# Two-dimensional Richardson law for lateral thermionic emission

A metal meets a two-dimensional semiconductor along a straight edge. Electrons leave the metal, pass over an energy barrier and enter the semiconductor in its plane. For a parabolic band and a barrier $\Phi\gg k_BT$, the one-way current per unit width of the edge is

$$
J=\frac{2g_v e}{h^2}\,\sqrt{2\pi m_y}\;(k_BT)^{3/2}\,e^{-\Phi/k_BT},
$$

where $m_y$ is the effective mass along the contact edge and $g_v$ is the number of equivalent valleys. The derivation below gives the power of temperature, the numerical factor and the reason why the mass along the edge enters, while the mass in the direction of transport drops out.

## Premises and conventions

The semiconductor lies in the $xy$ plane. The contact edge runs along $y$, and $x$ points from the metal into the semiconductor. The elementary charge $e$ is positive, and $J$ denotes the magnitude of the charge carried per unit time and unit edge length by electrons moving towards $+x$. The conventional electric current of these electrons points towards $-x$. The premises are as follows.

1. **Barrier.** The conduction-band edge depends on $x$ alone. It has its maximum $E_b$ on the line $x=x_b$ inside the semiconductor. The barrier height is measured from the chemical potential $\mu$ of the metal: $\Phi=E_b-\mu>0$.

2. **Band.** On the line $x=x_b$ each valley has the energy
$$
E(k_x,k_y)=E_b+\frac{\hbar^2k_x^2}{2m_x}+\frac{\hbar^2k_y^2}{2m_y},
$$
with wavevectors measured from the valley minimum. This form is used for all wavevectors. The $g_v$ valleys have equal masses in these axes, and each state has a spin degeneracy of 2.

3. **Occupation.** States on the line $x=x_b$ with velocity $v_x>0$ are fed from the metal. They are filled according to the Fermi function of the metal,
$$
f(E)=\frac{1}{1+e^{(E-\mu)/k_BT}}.
$$

4. **Passage.** Electrons that arrive at $x_b$ with $v_x>0$ pass into the semiconductor with probability one. Tunnelling below $E_b$ and quantum reflection above it are left out of the model.

Premise 3 contains an assumption about the metal: it can supply an electron for every $k_y$ and every energy that occurs in the integrals. Under this assumption the band structure of the metal does not appear in the result.

## The current as an integral over states

Per unit area, the number of states in one valley and one spin direction within $dk_x\,dk_y$ is $dk_x\,dk_y/(2\pi)^2$. Electrons with velocity component $v_x$ cross a unit length of the line $x=x_b$ at a rate equal to their areal density times $v_x$. Summing over spin, valleys and all states that move towards $+x$ gives

$$
J=2g_ve\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\int_0^{\infty}\frac{dk_x}{2\pi}\;v_x\,f(E),
\qquad
v_x=\frac1\hbar\frac{\partial E}{\partial k_x}=\frac{\hbar k_x}{m_x}.
$$

The lower limit $k_x=0$ expresses the condition $v_x>0$.

Now replace $k_x$ by the energy of motion across the edge, $\varepsilon=\hbar^2k_x^2/2m_x$. At fixed $k_y$,

$$
d\varepsilon=\frac{\hbar^2k_x}{m_x}\,dk_x=\hbar v_x\,dk_x .
$$

The velocity in the integrand therefore cancels against the density of states in $\varepsilon$, and $m_x$ disappears:

$$
J=\frac{2g_ve}{(2\pi)^2\hbar}\int_{-\infty}^{\infty}dk_y\int_0^\infty d\varepsilon\;
\frac{1}{1+e^{(\varepsilon+a)/k_BT}},
\qquad
a(k_y)=\Phi+\frac{\hbar^2k_y^2}{2m_y}.
$$

On the line $x=x_b$, a state with given $k_y$ has at least the energy $\mu+a(k_y)$.

## The integral over the energy across the edge

The integrand can be written as

$$
\frac{1}{1+e^{(\varepsilon+a)/k_BT}}
=-k_BT\,\frac{d}{d\varepsilon}\ln\!\left(1+e^{-(\varepsilon+a)/k_BT}\right).
$$

Carrying out the derivative on the right confirms this: it produces $e^{-(\varepsilon+a)/k_BT}/(1+e^{-(\varepsilon+a)/k_BT})$, which equals the left side. The logarithm vanishes as $\varepsilon\to\infty$, so that

$$
\int_0^\infty\frac{d\varepsilon}{1+e^{(\varepsilon+a)/k_BT}}
=k_BT\,\ln\!\left(1+e^{-a/k_BT}\right).
$$

With $(2\pi)^2\hbar=2\pi h$ the current becomes

$$
J=\frac{g_ve\,k_BT}{\pi h}\int_{-\infty}^{\infty}dk_y\,
\ln\!\left(1+e^{-a(k_y)/k_BT}\right).
$$

## The integral over the wavevector along the edge

Let $\varphi=\Phi/k_BT$. Since $\Phi>0$, the exponential in the logarithm is smaller than one for every $k_y$, and the series $\ln(1+z)=\sum_{n\ge1}(-1)^{n+1}z^n/n$ may be used:

$$
\ln\!\left(1+e^{-a/k_BT}\right)=\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n}\,e^{-n\varphi}\,
\exp\!\left(-\frac{n\hbar^2k_y^2}{2m_yk_BT}\right).
$$

Each term contains a Gaussian integral,

$$
\int_{-\infty}^{\infty}dk_y\,\exp\!\left(-\frac{n\hbar^2k_y^2}{2m_yk_BT}\right)
=\frac{1}{\hbar}\sqrt{\frac{2\pi m_yk_BT}{n}} .
$$

The sum of the absolute values of the integrated terms converges, because they contain $e^{-n\varphi}$ with $\varphi>0$. Sum and integral may therefore be exchanged. The prefactor is

$$
\frac{g_ve\,k_BT}{\pi h}\cdot\frac{\sqrt{2\pi m_yk_BT}}{\hbar}
=\frac{2g_ve}{h^2}\sqrt{2\pi m_y}\,(k_BT)^{3/2}\equiv J_0,
$$

where $1/(\pi h\hbar)=2/h^2$ was used. The result for any positive barrier is

$$
J=J_0\,S(\varphi),\qquad
S(\varphi)=\sum_{n=1}^{\infty}(-1)^{n+1}\frac{e^{-n\varphi}}{n^{3/2}} .
$$

The function $S(\varphi)$ is the Fermi–Dirac integral of order $1/2$ at the argument $-\varphi$, in the normalization

$$
F_{1/2}(\eta)=\frac{1}{\Gamma(3/2)}\int_0^\infty\frac{t^{1/2}\,dt}{1+e^{t-\eta}} .
$$

Expanding the integrand in powers of $e^{\eta-t}$ and integrating term by term reproduces the series.

## The limit of a high barrier

The terms of $S$ alternate in sign and decrease in magnitude. The sum of such a series lies between its first and its second partial sum:

$$
e^{-\varphi}\left(1-\frac{e^{-\varphi}}{2^{3/2}}\right)<S(\varphi)<e^{-\varphi}.
$$

Replacing $S$ by $e^{-\varphi}$ thus overestimates the current, by a fraction of $e^{-\varphi}J_0$ that is smaller than $2^{-3/2}e^{-\varphi}$. This bound tends to zero for $\Phi\gg k_BT$, and the Richardson law follows:

$$
\boxed{\,J=A_{2}\,T^{3/2}\,e^{-\Phi/k_BT},\qquad
A_{2}=\frac{2g_ve}{h^2}\sqrt{2\pi m_y}\;k_B^{3/2}\,}
$$

The constant $A_2$ has the unit A m$^{-1}$ K$^{-3/2}$, as required for a current per width.

## Density times velocity

A second route shows how $m_x$ cancels. Consider a uniform electron gas with band edge $E_b$ and chemical potential $\mu$ in the limit $\Phi\gg k_BT$, where $f\approx e^{-(E-\mu)/k_BT}$. Two Gaussian integrals give its areal density,

$$
n_b=2g_v\int\frac{dk_x\,dk_y}{(2\pi)^2}\,e^{-(E-\mu)/k_BT}
=\frac{g_v\sqrt{m_xm_y}\,k_BT}{\pi\hbar^2}\,e^{-\Phi/k_BT}.
$$

The velocity $v_x$ has a Maxwell distribution with mass $m_x$. Its average over the half with $v_x>0$, normalized to all electrons, is

$$
\sqrt{\frac{m_x}{2\pi k_BT}}\int_0^\infty v\,e^{-m_xv^2/2k_BT}\,dv=\sqrt{\frac{k_BT}{2\pi m_x}} .
$$

The product of $e$, $n_b$ and this average is

$$
J=\frac{g_ve\sqrt{m_y}\,(k_BT)^{3/2}}{\pi\hbar^2\sqrt{2\pi}}\,e^{-\Phi/k_BT}
=\frac{2g_ve}{h^2}\sqrt{2\pi m_y}\,(k_BT)^{3/2}e^{-\Phi/k_BT},
$$

in agreement with the boxed law. A larger $m_x$ raises the density in proportion to $\sqrt{m_x}$ and lowers the velocity in proportion to $1/\sqrt{m_x}$. The mass $m_y$ enters through the density alone, since it sets the number of thermally accessible values of $k_y$.

## An edge at an angle to the principal axes

Let the principal axes of the band be the armchair and the zigzag direction, with masses $m_{\rm ac}$ and $m_{\rm zz}$, and let the edge form an angle $\theta$ with the armchair direction. In the axes of the edge the energy then has a mixed term:

$$
E=E_b+\frac{\hbar^2}{2}\left(w_{xx}k_x^2+2w_{xy}k_xk_y+w_{yy}k_y^2\right),
$$

where $w$ is the inverse of the mass tensor $M$. The velocity is $v_x=\hbar(w_{xx}k_x+w_{xy}k_y)$. At fixed $k_y$ it is positive for $k_x>-w_{xy}k_y/w_{xx}$. At this limiting wavevector the energy has its minimum with respect to $k_x$,

$$
E_{\min}(k_y)=E_b+\frac{\hbar^2k_y^2}{2}\left(w_{yy}-\frac{w_{xy}^2}{w_{xx}}\right).
$$

The step $dE=\hbar v_x\,dk_x$ remains valid at fixed $k_y$, with $E$ now running from $E_{\min}(k_y)$ to infinity. All later steps are unchanged if $m_y$ is replaced by

$$
m_\parallel=\frac{w_{xx}}{w_{xx}w_{yy}-w_{xy}^2}=M_{yy}
=m_{\rm ac}\cos^2\theta+m_{\rm zz}\sin^2\theta .
$$

The second equality is the rule for inverting a $2\times2$ matrix. The third follows from projecting the mass tensor on the unit vector along the edge, whose components in the armchair and zigzag directions are $\cos\theta$ and $\sin\theta$. The "mass along the edge" is therefore the diagonal element $M_{yy}$ of the mass tensor. For $w_{xy}\neq0$ it differs from $1/w_{yy}$, the mass obtained from the band curvature along the edge. For an edge along the armchair direction, $\theta=0$ and $m_\parallel=m_{\rm ac}$.

## Temperature dependence

Suppose that $\Phi$ and $m_y$ do not depend on temperature. The boxed law then gives

$$
\ln\frac{J}{T^{3/2}}=\ln A_2-\frac{\Phi}{k_B}\,\frac1T ,
$$

with $J$, $T$ and $A_2$ expressed as numbers in a consistent set of units. A plot against $1/T$ is a straight line with slope $-\Phi/k_B$.

If the same current is divided by $T^2$ instead, a term $-\tfrac12\ln T=\tfrac12\ln(1/T)$ is added. Its derivative with respect to $1/T$ is $T/2$. The barrier read from the local slope is then

$$
\Phi_{\rm app}=-k_B\,\frac{d\ln(J/T^2)}{d(1/T)}=\Phi-\frac{k_BT}{2},
$$

which is too low by half the thermal energy.

## Net current and contact resistance

At equilibrium the semiconductor sends an equal current back. Apply a voltage $V$ that lowers the chemical potential of the semiconductor to $\mu-eV$, and let the states on the line $x=x_b$ with $v_x<0$ be filled from the semiconductor at the same temperature. Their barrier is $\Phi+eV$. For barriers much larger than $k_BT$ on both sides, the net current per width is

$$
J_{\rm net}=J\left(1-e^{-eV/k_BT}\right).
$$

The bracket vanishes at $V=0$, so a dependence of $\Phi$, and hence of $J$, on $V$ does not contribute to the derivative there. The resistance times width at zero bias is

$$
\rho_c=\left(\frac{dJ_{\rm net}}{dV}\right)^{-1}_{V=0}=\frac{k_BT}{eJ},
$$

with $J$ taken at $V=0$.

## Numerical illustration: an edge along the armchair direction

Take a model of a black phosphorus channel whose contact edge runs along the armchair direction. Electrons then cross the edge in the zigzag direction, so that $m_y=m_{\rm ac}$ and $m_x=m_{\rm zz}$. The model uses the assumed masses $m_{\rm ac}$ = 0.15 $m_e$ and $m_{\rm zz}$ = 1.2 $m_e$, where $m_e$ is the free-electron mass, an assumed valley number $g_v$ = 1 and an assumed barrier $\Phi$ = 0.25 eV. The temperature is 300 K. The results below belong to this model.

The thermal energy is $k_BT$ = 25.9 meV, and the reduced barrier is $\varphi$ = 9.67. The steps of the law give:

| Quantity | Value |
|---|---|
| Prefactor $J_0$ | 180 A/m |
| Boltzmann factor $e^{-\varphi}$ | 6.31 × 10⁻⁵ |
| One-way current per width $J$ | 0.0114 A/m |
| Bound $2^{-3/2}e^{-\varphi}$ on the relative correction | 2.23 × 10⁻⁵ |
| Zero-bias resistance times width $\rho_c$ | 2.27 Ω m |

Inserting the zigzag mass, which belongs to the direction of transport, would multiply the current by $\sqrt{m_{\rm zz}/m_{\rm ac}}$ = 2.83. That larger value, 0.0322 A/m, is the model's current for an edge along the zigzag direction with the same barrier. For the armchair edge the one-way current per width is 0.0114 A/m.

The current rises steadily as the edge turns from the armchair to the zigzag direction, and using the curvature mass $1/w_{yy}$ in place of $m_\parallel$ would underestimate it at every angle in between. The plot shows $J$ from the boxed law against the edge angle $\theta$, with the temperature held at 300 K, the barrier at 0.25 eV for every edge, and the masses and valley number of the model unchanged.

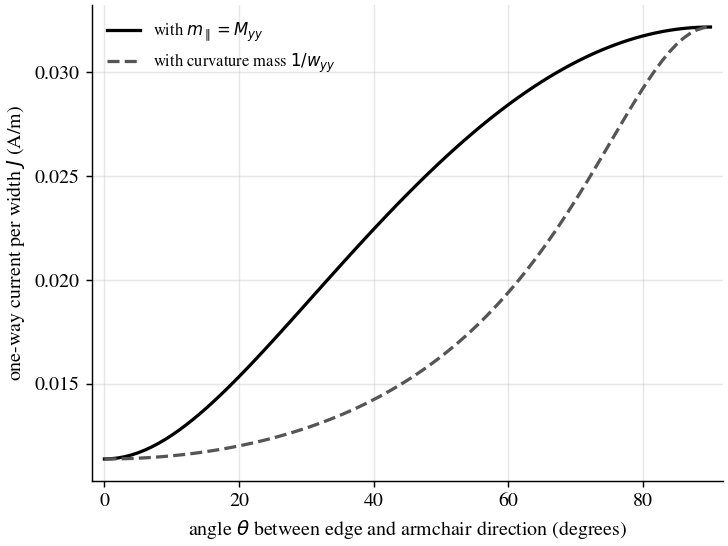

